Spectral speckle of coherent waveguide backscatter: an exact two-amplitude model

STATEMENT

A single-mode guide of length L and constant group index n_g carries weak, randomly distributed backscatterers. Let R(f) be the fraction of the input power reflected at frequency f, and let ⟨…⟩ denote the average over realisations of the scatterers. Under the premises listed below,

(1) P(R > ρ) = exp(−ρ/R̄), with R̄ = ⟨R⟩,

(2) C(Δf) = [⟨R(f₁)R(f₂)⟩ − R̄²]/R̄² = (sin x/x)², with x = 2π n_g L Δf/c and Δf = f₂ − f₁ > 0.

Both results are reproduced exactly by a model with two random amplitudes. Let a and b be independent, zero-mean, circular complex Gaussian numbers with ⟨|a|²⟩ = ⟨|b|²⟩ = 1, and write s = sin x/x. Then

(3) R₁ = R̄ |c₊a + c₋b|², R₂ = R̄ |c₊a − c₋b|², c₊² = (1 + s)/2, c₋² = (1 − s)/2.

For a nitride spiral with L = 10 cm and n_g = 2.0, the covariance C is one half at Δf = 332 MHz and first vanishes at Δf = c/(2n_gL) = 749 MHz.

PREMISES AND CONVENTIONS

The coordinate z is the arc length along the spiral, from the input at z = 0 to the end at z = L. The propagation constant β is the same at every z, and neighbouring turns do not couple. The end at z = L returns no light. The time factor is exp(−iωt), and the field is A exp(iβz) + B exp(−iβz).

Backscatter is described by a coupling κ(z):

dB/dz = −κ(z) exp(2iβz) A, B(L) = 0.

Weak scattering and zero loss enter as A = 1 along the whole guide. Integration from 0 to L gives the reflected amplitude

(4) r(f) = B(0) = ∫₀ᴸ κ(z) exp[2iβ(f)z] dz, R = |r|².

The coupling is zero-mean, circular complex Gaussian white noise, independent of frequency over the interval considered:

⟨κ(z)κ*(z′)⟩ = S δ(z − z′), ⟨κ(z)κ(z′)⟩ = 0.

Here S is the mean backscattered power fraction per unit length. Equation (4) then gives R̄ = SL. With n_g constant between the two frequencies, β₂ − β₁ = Δβ = 2πn_gΔf/c, so that x = ΔβL.

PROOF, PART 1: FROM THE GUIDE TO TWO AMPLITUDES

Let β̄ = (β₁ + β₂)/2 and measure position from the middle of the guide, ζ = z − L/2. Define η(ζ) = κ exp(2iβ̄ζ). Multiplying κ by a fixed phase at each point leaves its circular white-noise statistics unchanged, so η has the same statistics as κ. Equation (4) becomes

exp(−iβ₁L) r₁ = ∫ η(ζ) [cos(Δβζ) − i sin(Δβζ)] dζ,
exp(−iβ₂L) r₂ = ∫ η(ζ) [cos(Δβζ) + i sin(Δβζ)] dζ,

with both integrals running from −L/2 to L/2. The prefactors on the left have unit modulus and drop out of the powers.

The pair of reflections therefore depends on the noise through two functions, a cosine and a sine. They are orthogonal on the symmetric interval because their product is odd. Their squared norms are

∫ cos²(Δβζ) dζ = (L/2)(1 + sin x/x) = L c₊²,
∫ sin²(Δβζ) dζ = (L/2)(1 − sin x/x) = L c₋².

For x > 0 both norms are positive, because |sin x| < x. Define

a = ∫ η cos(Δβζ) dζ / (c₊√R̄), b = −i ∫ η sin(Δβζ) dζ / (c₋√R̄).

Each is a linear functional of circular Gaussian noise, so a and b are jointly circular Gaussian. White noise turns the orthogonality of the functions into ⟨ab*⟩ = 0, which for jointly circular Gaussian numbers means independence. The norms give unit variances. Substitution yields equation (3). The reduction holds for each chosen pair of frequencies, with a and b rebuilt when Δf changes.

PROOF, PART 2: ONE FREQUENCY

Write u₁ = c₊a + c₋b and u₂ = c₊a − c₋b. Since c₊² + c₋² = 1, each u is a circular Gaussian number of unit variance, with density exp(−|u|²)/π in the complex plane. In polar coordinates,

P(|u|² > t) = ∫ 2v exp(−v²) dv from √t to ∞ = exp(−t).

With R = R̄|u|² this is equation (1).

PROOF, PART 3: TWO FREQUENCIES

Expand the normalised powers:

|u₁|² = c₊²|a|² + c₋²|b|² + 2c₊c₋ Re(ab*),
|u₂|² = c₊²|a|² + c₋²|b|² − 2c₊c₋ Re(ab*).

The variables |a|² and |b|² are independent and exponential with unit variance. The phase of ab* is uniform and independent of the moduli. Hence Re(ab*) has zero mean, is uncorrelated with |a|² and |b|², and has mean square ⟨|a|²⟩⟨|b|²⟩/2 = 1/2. The covariance of the two powers is

(5) C = c₊⁴ + c₋⁴ − 2c₊²c₋² = (c₊² − c₋²)² = s².

This is equation (2). The minus sign comes from the interference term, which enters the two powers with opposite signs. With a plus sign, the same sum gives the variance at one frequency, (c₊² + c₋²)² = 1. Therefore C is also the correlation coefficient of R₁ and R₂.

WHY TWO AMPLITUDES ARE NEEDED

Suppose both reflections were multiples of a single Gaussian amplitude a. Equal means R̄ would require |r₁| = |r₂| = √R̄ |a|, hence R₁ = R₂ and C = 1. For Δf > 0 equation (2) gives C < 1, so a second independent amplitude is required.

COMPARISON WITH THE CONTINUOUS GUIDE

The general statement follows from equation (4) without the reduction. White noise gives the field correlation

⟨r₁r₂*⟩/R̄ = (1/L) ∫₀ᴸ exp(−2iΔβz) dz = exp(−ix) sin x/x.

For zero-mean, jointly circular Gaussian fields, Isserlis' theorem gives C = |⟨r₁r₂*⟩|²/R̄² = (sin x/x)². The two-amplitude model has the field correlation ⟨u₁u₂*⟩ = c₊² − c₋² = s, which differs from the line above by the phase factors removed in part 1.

The table evaluates both routes for the spiral. The fifth column uses equation (5). The last column is the squared modulus of the integral over the continuous guide, evaluated numerically.

Δf (GHz) | x | c₊² | c₋² | C, two amplitudes | C, continuous guide
0.25 | 1.05 | 0.913 | 0.0866 | 0.684 | 0.684
0.5 | 2.10 | 0.706 | 0.294 | 0.170 | 0.170
1.1 | 4.61 | 0.392 | 0.608 | 0.0466 | 0.0466

In the last row s is negative and the sine amplitude has the larger weight. The covariance of the powers remains positive because it depends on s².

The plot below shows the covariance C of equation (5) and the two weights against Δf, with L = 10 cm and n_g = 2.0 held fixed. The weights cross at Δf = c/(2n_gL), exactly where C vanishes. From there to the next zero of C the sine amplitude has the larger weight, while C rises only to a low second maximum.

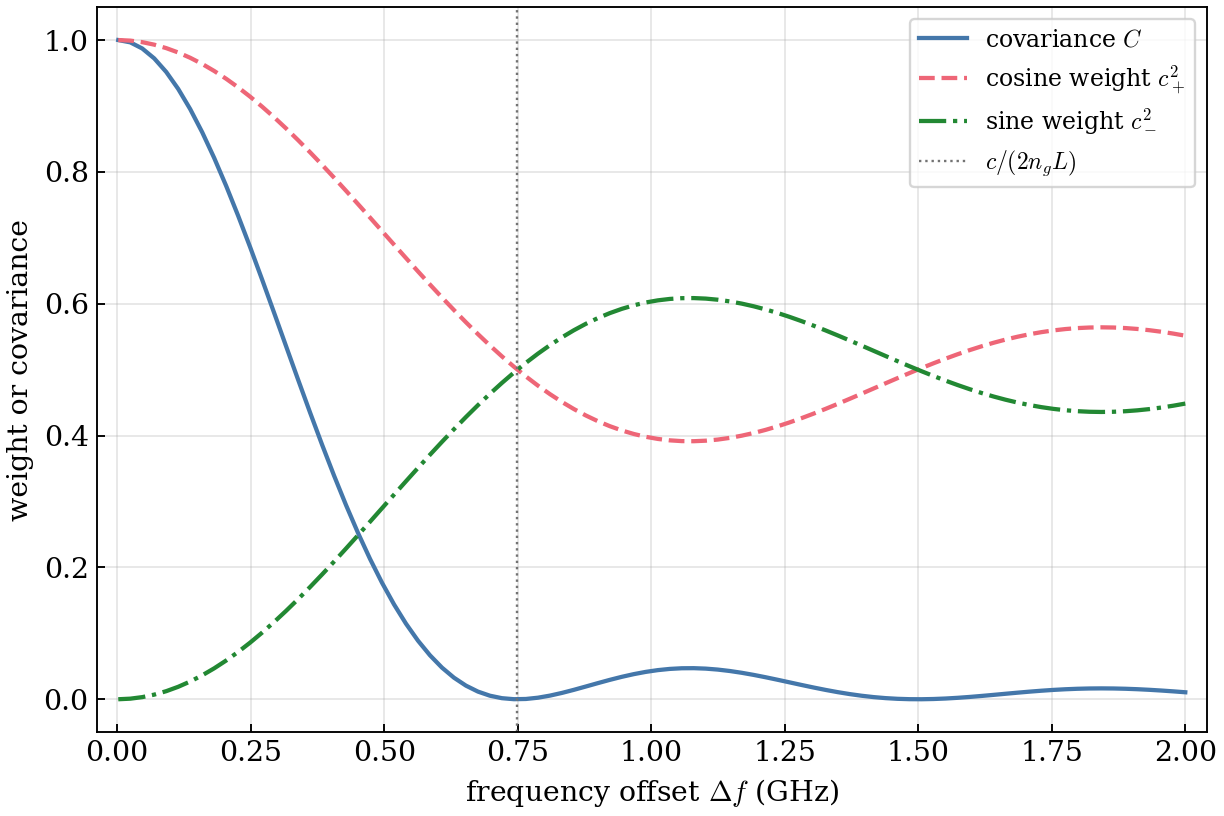

The agreement covers the full joint distribution of R₁ and R₂, since the reduction in part 1 is an identity. For M different values of β, the M functions exp(2iβⱼz) are linearly independent, so a joint description of M frequencies needs M amplitudes.

USE: PREDICTING A NEIGHBOURING READING

Write u₂ = s u₁ + √(1 − s²) w. The number w defined in this way has unit variance and is uncorrelated with u₁, hence independent of it. Averaging over w at fixed R₁ gives

(6) ⟨R₂ | R₁⟩ = s²R₁ + (1 − s²)R̄.

If a realisation reflects 3R̄ at f₁, the expected reflection at an offset of 0.25 GHz is 2.37 R̄. At the offset c/(2n_gL) it is R̄, because s = 0 there.

For an absolute scale, take an assumed backscatter coefficient S = 10⁻⁴ m⁻¹. The model spiral then has R̄ = 1.00 × 10⁻⁵, and equation (1) gives a reflection of R̄ ln 100 = 4.61 × 10⁻⁵ that is exceeded with probability 1/100.

WHAT "LOW-LOSS" MEANS HERE

Let the guided power decay as exp(−αz). Light scattered at z acquires the round-trip amplitude factor exp(−αz), which multiplies the integrand of equation (4). The reflected amplitude remains circular Gaussian, so equation (1) holds with a reduced mean. With q = αL, the normalised field correlation is

γ = ∫₀ᴸ exp[−2(α + iΔβ)z] dz / ∫₀ᴸ exp(−2αz) dz.

Evaluating the integrals and taking the squared modulus gives

(7) C = |γ|² = [q²/(q² + x²)] (sinh²q + sin²x)/sinh²q.

As q → 0 this tends to (sin x/x)². At x = π the lossless zero is replaced by q²/(q² + π²). For an assumed attenuation α = 0.2 m⁻¹, the spiral has q = 0.0200 and this floor is 4.05 × 10⁻⁵.

WHAT "LONG" MEANS HERE

Circular noise can be replaced by a coupling of fixed phase, κ = i g(z), with g real Gaussian white noise and ⟨g(z)g(z′)⟩ = S δ(z − z′). The correlation ⟨r₁r₂*⟩ is unchanged, but a second one appears:

|⟨r₁r₂⟩|/R̄ = |sin θ/θ|, θ = (β₁ + β₂)L = 2β̄L.

Isserlis' theorem now gives C = (sin x/x)² + (sin θ/θ)², and the added term is at most 1/θ². At a single frequency, a suitable choice of phase reference makes the real and imaginary parts of r independent, with variances R̄(1 ± |p|)/2 and p = sin(2βL)/(2βL). They become equal as βL → ∞, which restores the exponential distribution.

At a vacuum wavelength of 1550 nm for the mean frequency and an assumed effective index of 1.6, the bound 1/θ² is 5.94 × 10⁻¹³ for the spiral. This is smaller than every covariance in the table. For a coupling of fixed phase, a long guide is thus one with many optical periods along its length, and equations (1) and (2) are its limits as βL → ∞ at fixed x and R̄.